# Lateral straggle under a mask edge: limits and scaling of the directional-diffusion range equations

An ion enters a solid along $x$ with energy $E$. Its mean stopping depth is $R_p$, and $y$ is one of the two equivalent lateral axes. The lateral straggle is $\sigma=\sqrt{\langle y^2\rangle}$, so that $\langle r^2\rangle=\langle x^2\rangle+2\langle y^2\rangle$.

**Premises.** The target is amorphous and fills all space. Energy falls along the path $s$ as $dE/ds=-NS(E)$, with atomic density $N$ and stopping cross section $S=S_n+S_e$ (nuclear plus electronic). Fluctuations of the energy loss are dropped. Direction changes through many small, azimuthally random nuclear deflections. The mass ratio is $\mu=M_2/M_1$, target atom over ion.

## 1. Three equations from one short step

**Predict:** a collision transfers a small energy $T$ to an atom at rest. How large is the deflection $\theta$?

Momentum and energy conservation give

$$\cos\theta=\frac{1-(1+\mu)T/(2E)}{\sqrt{1-T/E}}\approx 1-\frac{\mu T}{2E},$$

hence $\theta^2\approx\mu T/E$. While the ion loses $dE$ in total, it loses $(S_n/S)\,dE$ to nuclei, so the accumulated mean-square deflection is

$$d\langle\theta^2\rangle=\frac{\mu S_n}{ES}\,dE\equiv 4\,d\tau .$$

Here $dE$ is counted positive. Since $1-P_l(\cos\theta)\approx l(l+1)\theta^2/4$, the Legendre averages of the direction decay as $\langle P_l\rangle=e^{-l(l+1)\tau}$.

Now split the path of an ion of energy $E$ into a first step $ds=dE/(NS)$ and the remainder, which starts at $E-dE$ in a slightly tilted direction.

- The mean depth of the remainder is multiplied by $1-2\,d\tau$.
- The step adds $2R_p\,ds$ to $\langle r^2\rangle$, which a tilt leaves unchanged.
- A tilt by $\theta$ at random azimuth adds $\tfrac12\sin^2\theta\,(\langle x^2\rangle-\langle y^2\rangle)$ to $\langle y^2\rangle$.

With $\langle x^2\rangle-\langle y^2\rangle=\langle r^2\rangle-3\langle y^2\rangle$ this gives

$$\frac{dR_p}{dE}=\frac{1}{NS}-\frac{\mu S_n}{2ES}R_p,\qquad \frac{d\langle r^2\rangle}{dE}=\frac{2R_p}{NS},$$

$$\frac{d\langle y^2\rangle}{dE}=\frac{\mu S_n}{2ES}\left(\langle r^2\rangle-3\langle y^2\rangle\right).$$

All three moments vanish at $E=0$. The depth straggle is $\Delta R_p^2=\langle r^2\rangle-2\langle y^2\rangle-R_p^2$.

## 2. Dimensional analysis

Take a model stopping law: $S_n$ independent of energy, and $S_e=k\sqrt E$.

**Predict:** how many dimensionless parameters control $R_p$?

The inputs are $E$, $NS_n$, $Nk$ and $\mu$. Together with $R_p$ these are five quantities built from two dimensions, energy and length. Three groups remain: a scaled range and two parameters. Define

$$E_c=\left(\frac{S_n}{k}\right)^2,\qquad L=\frac{E_c}{NS_n},\qquad u=\sqrt{\frac{E}{E_c}}=\frac{S_e(E)}{S_n}.$$

Therefore $R_p=L\,\rho(u,\mu)$ and $\langle y^2\rangle=L^2\eta(u,\mu)$. At fixed cross sections, energy and $\mu$, every length scales as $1/N$.

Let $G(u)=u/(1+u)$, and write $\langle r^2\rangle=L^2r_2$ and $q=r_2-3\eta$. A prime denotes $d/du$. The equations become

$$u(1+u)\rho'+\mu\rho=2u^2,\qquad r_2'=4G\rho,$$

$$u(1+u)\eta'=\mu q,\qquad u(1+u)q'+3\mu q=4u^2\rho.$$

Integrating factors $G^\mu$ and $G^{3\mu}$ solve them:

$$\rho(u)=\frac{2}{G(u)^{\mu}}\int_0^u G(v)^{1+\mu}\,dv,$$

$$\eta(u)=\frac43\int_0^u G(v)\rho(v)\left[1-\left(\frac{G(v)}{G(u)}\right)^{3\mu}\right]dv.$$

Replacing the square bracket by $1+2[G(v)/G(u)]^{3\mu}$ gives $\langle x^2\rangle/L^2$.

## 3. Small $u$: nuclear stopping dominates

**Predict:** with $S_e$ gone, which power of energy does $\sigma$ follow?

There is one length left, $E/(NS_n)=Lu^2$, so both $R_p$ and $\sigma$ are proportional to $E$. For the coefficients, insert

$$\rho=a_2u^2+a_3u^3+\dots,\quad q=c_4u^4+c_5u^5+\dots,\quad \eta=d_4u^4+d_5u^5+\dots$$

The lowest orders give

$$a_2=\frac{2}{2+\mu},\qquad c_4=\frac{4a_2}{4+3\mu},\qquad d_4=\frac{\mu c_4}{4}=\frac{2\mu}{(2+\mu)(4+3\mu)}.$$

The next orders give

$$a_3=-\frac{2a_2}{3+\mu},\qquad c_5=\frac{4(a_3-c_4)}{5+3\mu},\qquad d_5=\frac{\mu c_5-4d_4}{5}.$$

Taking the square root of $\eta$ halves its relative correction:

$$R_p=\frac{2Lu^2}{2+\mu}\left(1-\kappa_Ru+\dots\right),\qquad \kappa_R=\frac{2}{3+\mu},$$

$$\sigma=Lu^2\sqrt{d_4}\left(1-\kappa_\sigma u+\dots\right),\qquad \kappa_\sigma=\frac25\left[1+\frac{10(2+\mu)}{(3+\mu)(5+3\mu)}\right].$$

**Predict:** in this limit, is the spread larger along the beam or across it?

Forming the ratios from the leading terms gives

$$\frac{\sigma^2}{R_p^2}=\frac{\mu(2+\mu)}{2(4+3\mu)},\qquad \frac{\Delta R_p^2}{R_p^2}=\frac{\mu^2}{2(4+3\mu)},\qquad \frac{\Delta R_p^2}{\sigma^2}=\frac{\mu}{2+\mu}.$$

The last ratio is below 1. Within the premises, the lateral spread is the larger one. Its cause is that a small tilt moves the end point sideways in first order but shortens the depth in second order.

## 4. Large $u$: electronic stopping dominates at the start

**Predict:** the ion now travels nearly straight for most of its path. What replaces $\sigma\propto E$?

For large $u$, $G\to1$, so $\rho\to2u$ and $q\to4u^2$. Then $\eta'\to4\mu$, and

$$R_p\to2Lu\propto E^{1/2},\qquad \sigma\to2L\sqrt{\mu u}\propto E^{1/4}.$$

For the first correction to the range, set $t=1/(1+v)$ in $\int(1-G^{1+\mu})\,dv$, separate the term $(1+\mu)t$, and integrate by parts. With

$$H_\mu=\int_0^1\frac{1-(1-t)^\mu}{t}\,dt$$

the result is

$$\int_0^uG^{1+\mu}dv=u-(1+\mu)(\ln u-H_\mu)-\mu+o(1).$$

The prefactor $G^{-\mu}\approx1+\mu/u$ cancels the lone $-\mu$:

$$\rho=2u-2(1+\mu)(\ln u-H_\mu)+o(1).$$

For the lateral moment, integrate $r_2'=4G\rho$ and subtract $3\eta\approx12\mu u$:

$$q=4u^2-8(1+\mu)u\ln u+\left[8(1+\mu)H_\mu-4\mu\right]u+O(\ln^2u).$$

Insert this in $\eta'=\mu q/[u(1+u)]$ and integrate:

$$\eta=4\mu\left\{u-(1+\mu)\left[\ln^2u-(2H_\mu-1)\ln u\right]\right\}+O(1).$$

**Check yourself:** what happens to $\Delta R_p^2/L^2=q+\eta-\rho^2$ at order $u$?

The terms in $u^2$ and $u\ln u$ cancel. The terms linear in $u$ add up to $8(1+\mu)H_\mu-4\mu+4\mu-8(1+\mu)H_\mu=0$. So $\Delta R_p^2$ grows more slowly than $u$, and $\Delta R_p/\sigma\to0$.

## 5. Small and large mass ratio

The limits below are limits of the equations. Their small-deflection premise requires $\mu T/E\ll1$ in the collisions that count, a condition on $T$ that tightens as $\mu$ grows.

**Small $\mu$.** To lowest order the track is straight, with scaled length $\ell(u)=2[u-\ln(1+u)]$. Then $q\to\ell^2$, and at any fixed $u$

$$\eta\approx\mu\int_0^u\frac{\ell(v)^2}{v(1+v)}\,dv.$$

Thus $\sigma\propto\sqrt\mu$. In the small-$u$ limit, expanding $d_4$ supplies the correction: $\eta\approx\tfrac14\mu u^4(1-\tfrac54\mu)$.

**Large $\mu$. Predict:** does stronger deflection keep increasing the lateral spread?

Now the term $\mu\rho$ balances $2u^2$. One iteration gives

$$\rho\approx\frac{2u^2}{\mu}\left[1-\frac{2(1+u)}{\mu}\right],\qquad q\approx\frac{8u^4}{3\mu^2}.$$

Integrating $r_2'=4G\rho$ and using $\eta=(r_2-q)/3$,

$$\eta\approx\frac13\left[\frac{8C(u)}{\mu}-\frac{20u^4}{3\mu^2}\right],\qquad C(u)=\frac{u^3}{3}-\frac{u^2}{2}+u-\ln(1+u).$$

So $\sigma\propto\mu^{-1/2}$: the ion forgets its direction so early that the whole cloud shrinks. The spread must pass through a maximum in between. In the small-$u$ limit, setting $\partial d_4/\partial\mu=0$ gives $3\mu^2=8$, or

$$\mu_*=\sqrt{8/3}.$$

The asymptotes $\mu/4$ and $2/(3\mu)$ of $d_4$ cross at this same $\mu_*$, which is 1.63.

## 6. Where the energy crossovers lie

The local crossover $S_e=S_n$ is at $u=1$, that is $E=E_c$.

**Predict:** do the range and the straggle change their power laws there too?

Equate the leading asymptotes. For the range, $2u^2/(2+\mu)=2u$ gives

$$u_R=2+\mu.$$

For the lateral variance, $d_4u^4=4\mu u$ gives

$$u_\sigma=\left[2(2+\mu)(4+3\mu)\right]^{1/3}.$$

Both exceed 1, because $\mu>0$ makes $u_R>2$ and $u_\sigma>16^{1/3}$. The moments collect contributions from the whole slowing-down path, and its low-energy end remains nuclear even when the starting energy exceeds $E_c$.

Equating the leading asymptotes of the lateral variance is shown here as the crossing of two straight lines in a logarithmic plot of $\sigma/L$ against $u$, with the mass ratio held at $\mu=$ 0.907, the value for phosphorus on silicon. The lines meet at $u_\sigma=$ 3.39, to the right of the local crossover $u=1$. The full integral bends gradually from one power law towards the other and lies below both lines at their crossing.

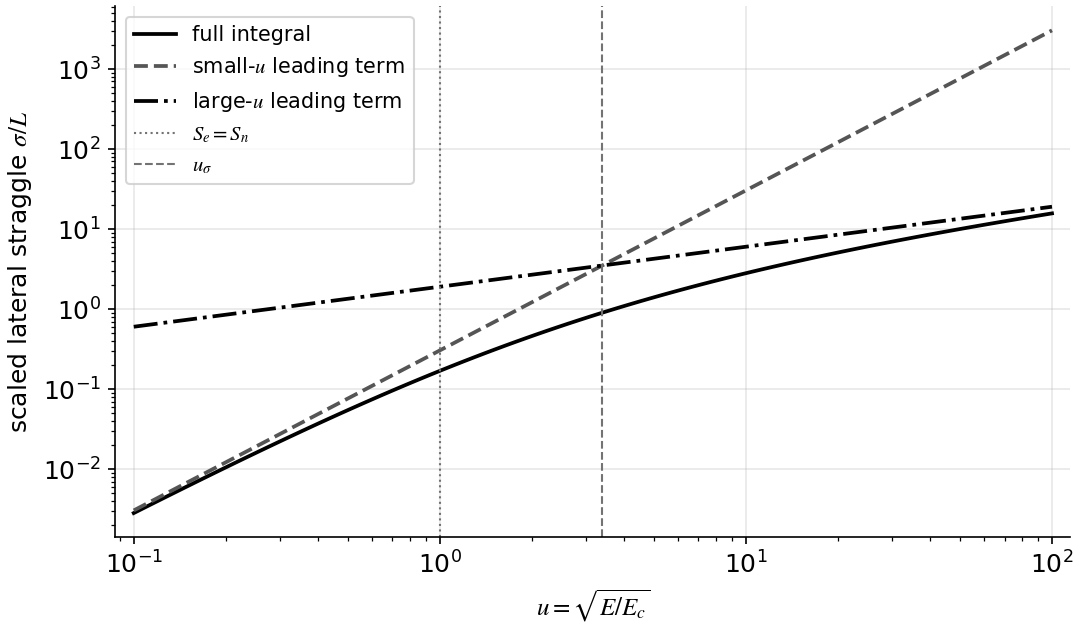

## 7. Phosphorus at 100 keV beside a mask

Take phosphorus of mass 30.974 amu entering a silicon-like model target with atoms of mass 28.085 amu, so $\mu=$ 0.907. The linear stopping powers are assumed: $NS_n=$ 400 eV/nm at all energies, and $NS_e=$ 250 eV/nm at 100 keV. The lengths below belong to this model.

**Predict before calculating:** which regime applies?

The parameter is $u=$ 0.625, on the nuclear side of the local crossover. The scales are $E_c=$ 256 keV and $L=$ 640 nm. The range changes its power law near 2160 keV and the lateral straggle near 2950 keV, if the model stopping law is continued to those energies.

The first-order factor $1-\kappa u$ can also be written as $1/(1+\kappa u)$; the two agree through first order in $u$. Here $\kappa_R=$ 0.512 and $\kappa_\sigma=$ 0.785.

| Evaluation | $R_p$ (nm) | $\sigma$ (nm) |
|---|---:|---:|
| Integrals of section 2 | 132 | 50.9 |
| Small-$u$ leading term | 172 | 76.2 |
| With factor $1-\kappa u$ | 117 | 38.8 |
| With factor $1/(1+\kappa u)$ | 130 | 51.1 |
| Large-$u$ leading term | 800 | 964 |

For both lengths the reciprocal form lies closer to the integral than the linear form does. The depth straggle from directional diffusion alone is $\Delta R_p=$ 26.0 nm, smaller than $\sigma$.

**Predict:** if the energy rises by a small fraction, does $\sigma$ rise by the same fraction?

Since $E\propto u^2$, the local exponent is

$$p=\frac{d\ln\sigma}{d\ln E}=\frac{u\eta'}{4\eta}=\frac{\mu q}{4(1+u)\eta}.$$

Here $p=$ 0.832, between the limiting values 1 and $1/4$. The fractional rise of $\sigma$ is therefore smaller than that of the energy.

### From $\sigma$ to dose under the mask

Let a thick, opaque mask with a straight vertical edge cover $y>0$, and let ions enter uniformly at normal incidence through $y<0$. They then move in the target as if it filled all space. Let $D(d)$ be the dose, summed over depth, at distance $d$ under the mask, and $D_0$ the dose far inside the window.

**Predict:** what fraction of $D_0$ is found directly below the edge?

An ion reaches beyond its entry line by more than $d$ with probability $D(d)/D_0$. At $d=0$, lateral symmetry makes this $1/2$ for a continuous distribution. For other distances the second moment does not fix the shape, so assume a Gaussian lateral distribution:

$$\frac{D(d)}{D_0}=\frac12\operatorname{erfc}\left(\frac{d}{\sqrt2\,\sigma}\right).$$

The dose falls to 1 % of $D_0$ at $d=$ 118 nm. Integrating over all $d>0$ gives the dose under the mask per unit edge length, $D_0\sigma/\sqrt{2\pi}$. It equals the full dose on a strip of width 20.3 nm.

**A bound without the Gaussian:** for any symmetric lateral distribution the strip width is $\tfrac12\langle|y|\rangle$. Since $\langle|y|\rangle\le\sigma$, it cannot exceed $\sigma/2=$ 25.5 nm.

## 8. Scaling summary

| Regime | $R_p$ | $\sigma$ |
|---|---|---|
| $u\to0$, fixed $\mu$ | $\propto E$ | $\propto E$ |
| $u\to\infty$, fixed $\mu$ | $\propto E^{1/2}$ | $\propto E^{1/4}$ |
| $\mu\to0$, fixed $u$ | path length | $\propto\mu^{1/2}$ |
| $\mu\to\infty$, fixed $u$ | $\propto\mu^{-1}$ | $\propto\mu^{-1/2}$ |

**Last prediction:** both linear stopping powers are doubled at the same energy and masses. What happens under the mask?

The parameters $u$ and $\mu$ stay fixed while $L$ halves. The straggle $\sigma$, the distance to a given dose fraction and the strip width all halve.